\section*{How Weibull fit errors respond to a change in the die test}

\subsection*{Question}

A model batch of 30 silicon dies is broken in three-point bending, and every die gives a strength $s$, the peak bending stress at fracture. The strengths are independent and follow the two-parameter Weibull law
\begin{equation}
F(s)=1-\exp\left[-(s/s_0)^m\right],
\end{equation}
with assumed modulus $m=10$ and assumed scale $s_0=300$ MPa. Both parameters are fitted by maximum likelihood. How do their standard errors change if one of the following is altered and the rest is kept?
\begin{enumerate}
\item The number of dies $n$ rises from 30 to 120.
\item The modulus rises from 10 to an assumed 20.
\item The dies are twice as wide.
\item The true $m$ is known and held fixed in the fit.
\item The reported strength is $s_p$, at which a fraction $p=0.01$ of dies has failed, instead of $s_0$.
\end{enumerate}

\subsection*{The result to use}

Let $\mu=\ln s_0$ and $z=m(\ln s-\mu)$. One die contributes
\begin{equation}
\ell=\ln m+z-\ln s-e^{z}
\end{equation}
to the log-likelihood. Its negative second derivatives are
\begin{equation}
\begin{aligned}
-\ell_{\mu\mu}&=m^2e^z,\\
-\ell_{mm}&=\frac{1+z^2e^z}{m^2},\\
-\ell_{\mu m}&=1-e^z-ze^z.
\end{aligned}
\end{equation}
Under the Weibull law $t=e^z$ has the density $e^{-t}$. Hence the means of $e^z$, $ze^z$ and $z^2e^z$ are $1$, $1-\gamma$ and $(1-\gamma)^2+\pi^2/6-1$, where $\gamma$ is Euler's constant. For $n$ dies the information matrix, in the order $(\mu,m)$, is
\begin{equation}
J=n\begin{pmatrix} m^2 & -(1-\gamma)\\ -(1-\gamma) & \left[\pi^2/6+(1-\gamma)^2\right]/m^2\end{pmatrix}.
\end{equation}
By the large-sample theorem for regular maximum likelihood, the covariance of the fitted pair tends to $J^{-1}$. Since $\det J=n^2\pi^2/6$,
\begin{equation}
\begin{aligned}
\frac{\mathrm{sd}(m)}{m}&=\frac{\sqrt6}{\pi\sqrt n}=\frac{0.780}{\sqrt n},\\
\mathrm{sd}(\ln s_0)&=\frac{1}{m\sqrt n}\sqrt{1+\frac{6(1-\gamma)^2}{\pi^2}}=\frac{1.053}{m\sqrt n},\\
\mathrm{cov}(\ln s_0,m)&=\frac{6(1-\gamma)}{\pi^2 n}.
\end{aligned}
\end{equation}
Here sd and cov refer to the fitted values. The premises are complete data (every die broken), no threshold stress and large $n$. All errors below are these large-sample expressions evaluated at the stated $n$.

\subsection*{Prediction by reasoning}

\textbf{1. More dies.} Information from independent dies adds, so variances fall as $1/n$. Four times as many dies halve both errors.

\textbf{2. Higher modulus.} The distribution of $z$ does not depend on $m$, so the scatter of $\ln s$ shrinks as $1/m$. Doubling $m$ halves the error of $\ln s_0$. The relative error of $m$ stays the same, and its absolute error doubles.

\textbf{3. Wider dies.} Let fracture start from independent flaws on the tensile face, with no edge flaws and the same stress in every strip across the width. A die of double width survives if both halves survive, so its survival probability is squared:
\begin{equation}
\left\{\exp\left[-(s/s_0)^m\right]\right\}^2=\exp\left[-\left(\frac{s}{2^{-1/m}s_0}\right)^m\right].
\end{equation}
The scale falls and $m$ is unchanged. Neither relative error moves, but the error of $s_0$ in MPa falls with $s_0$.

\textbf{4. Known modulus.} The off-diagonal term of $J$ means that a shift of $s_0$ can be partly imitated by a change of $m$. Fixing $m$ removes this freedom, so the error of $\ln s_0$ falls.

\textbf{5. Low quantile.} Solving $F(s_p)=p$ gives
\begin{equation}
\ln s_p=\ln s_0+\frac{w}{m},\qquad w=\ln\left[-\ln(1-p)\right].
\end{equation}
Here $w=-4.60$ is negative, so a fitted $m$ that is too high raises $s_p$. The covariance is positive, so the errors of $m$ and $\ln s_0$ reinforce each other. The error grows by more than the root-sum-square factor 3.55 and by less than the factor 4.41 of full correlation.

\subsection*{Check by calculation}

With $m$ fixed, the information on $\ln s_0$ is $nm^2$, hence
\begin{equation}
\mathrm{sd}(\ln s_0)\big|_{m\ \mathrm{fixed}}=\frac{1}{m\sqrt n}.
\end{equation}
For the quantile, the gradient of $\ln s_p$ with respect to $(\mu,m)$ is $(1,-w/m^2)$. Applied to $J^{-1}$ it gives
\begin{equation}
\mathrm{sd}(\ln s_p)=\frac{1}{m\sqrt n}\sqrt{1+\frac{6}{\pi^2}(1-\gamma-w)^2}.
\end{equation}
The table lists the errors; its last column is the log-strength error divided by that of the original test.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\mathrm{sd}(m)/m$ (\%) & sd of log strength & Ratio\\
\hline
Original test & 14.2 & 0.0192 & 1\\
1. More dies & 7.12 & 0.00961 & 0.500\\
2. Higher modulus & 14.2 & 0.00961 & 0.500\\
3. Wider dies & 14.2 & 0.0192 & 1\\
4. Known modulus & fixed & 0.0183 & 0.950\\
5. Low quantile & 14.2 & 0.0738 & 3.84\\
\hline
\end{tabular}
\end{center}

In case 3 the scale drops from 300 to 280 MPa. To leading order $\mathrm{sd}(s_0)=s_0\,\mathrm{sd}(\ln s_0)$, which drops from 5.77 to 5.38 MPa.

The calculation confirms all five signs. For this model batch, quadrupling the number of dies lowers the error of $\ln s_0$ more than knowing $m$ does, and moving the reported strength to the low quantile raises the error by the factor 3.84.

How far can more dies make up for reporting a lower quantile? The plot shows $\mathrm{sd}(\ln s_p)$ against the failed fraction $p$ for $n=30$ and $n=120$, both with a true modulus $m=10$ that is fitted along with the scale. Both curves rise towards small $p$, and at $p=0.01$ even 120 dies leave a larger error than 30 dies give for $s_0$.

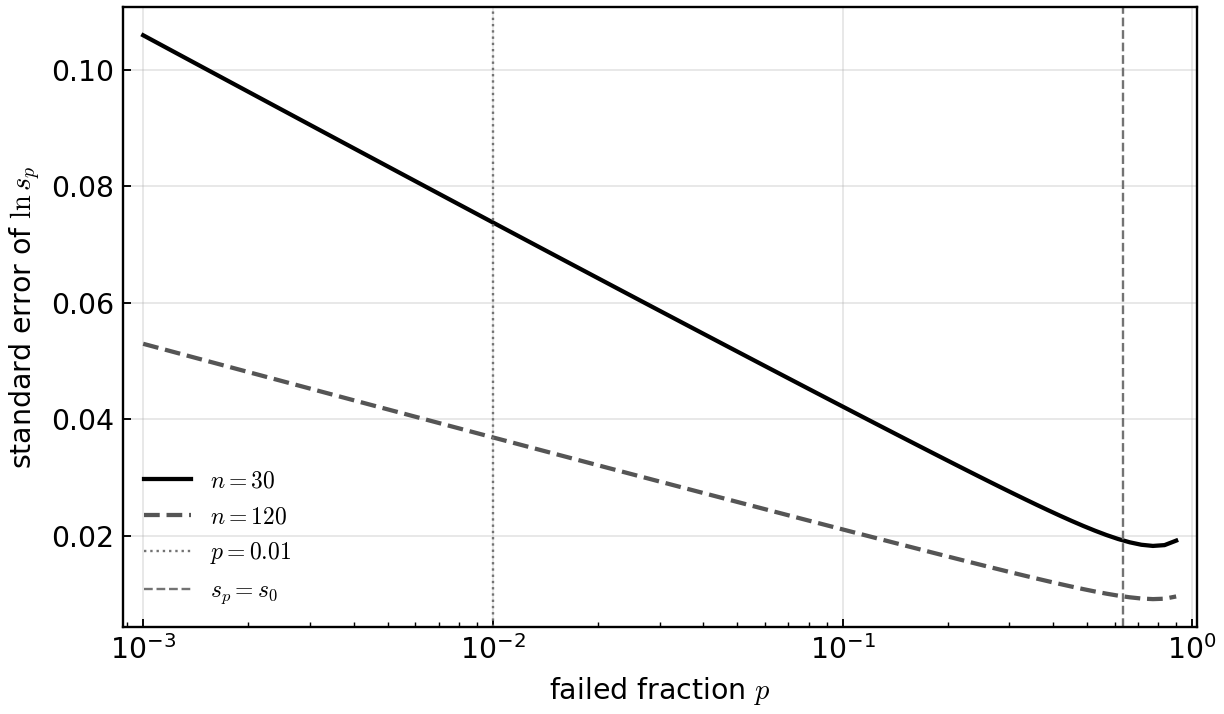

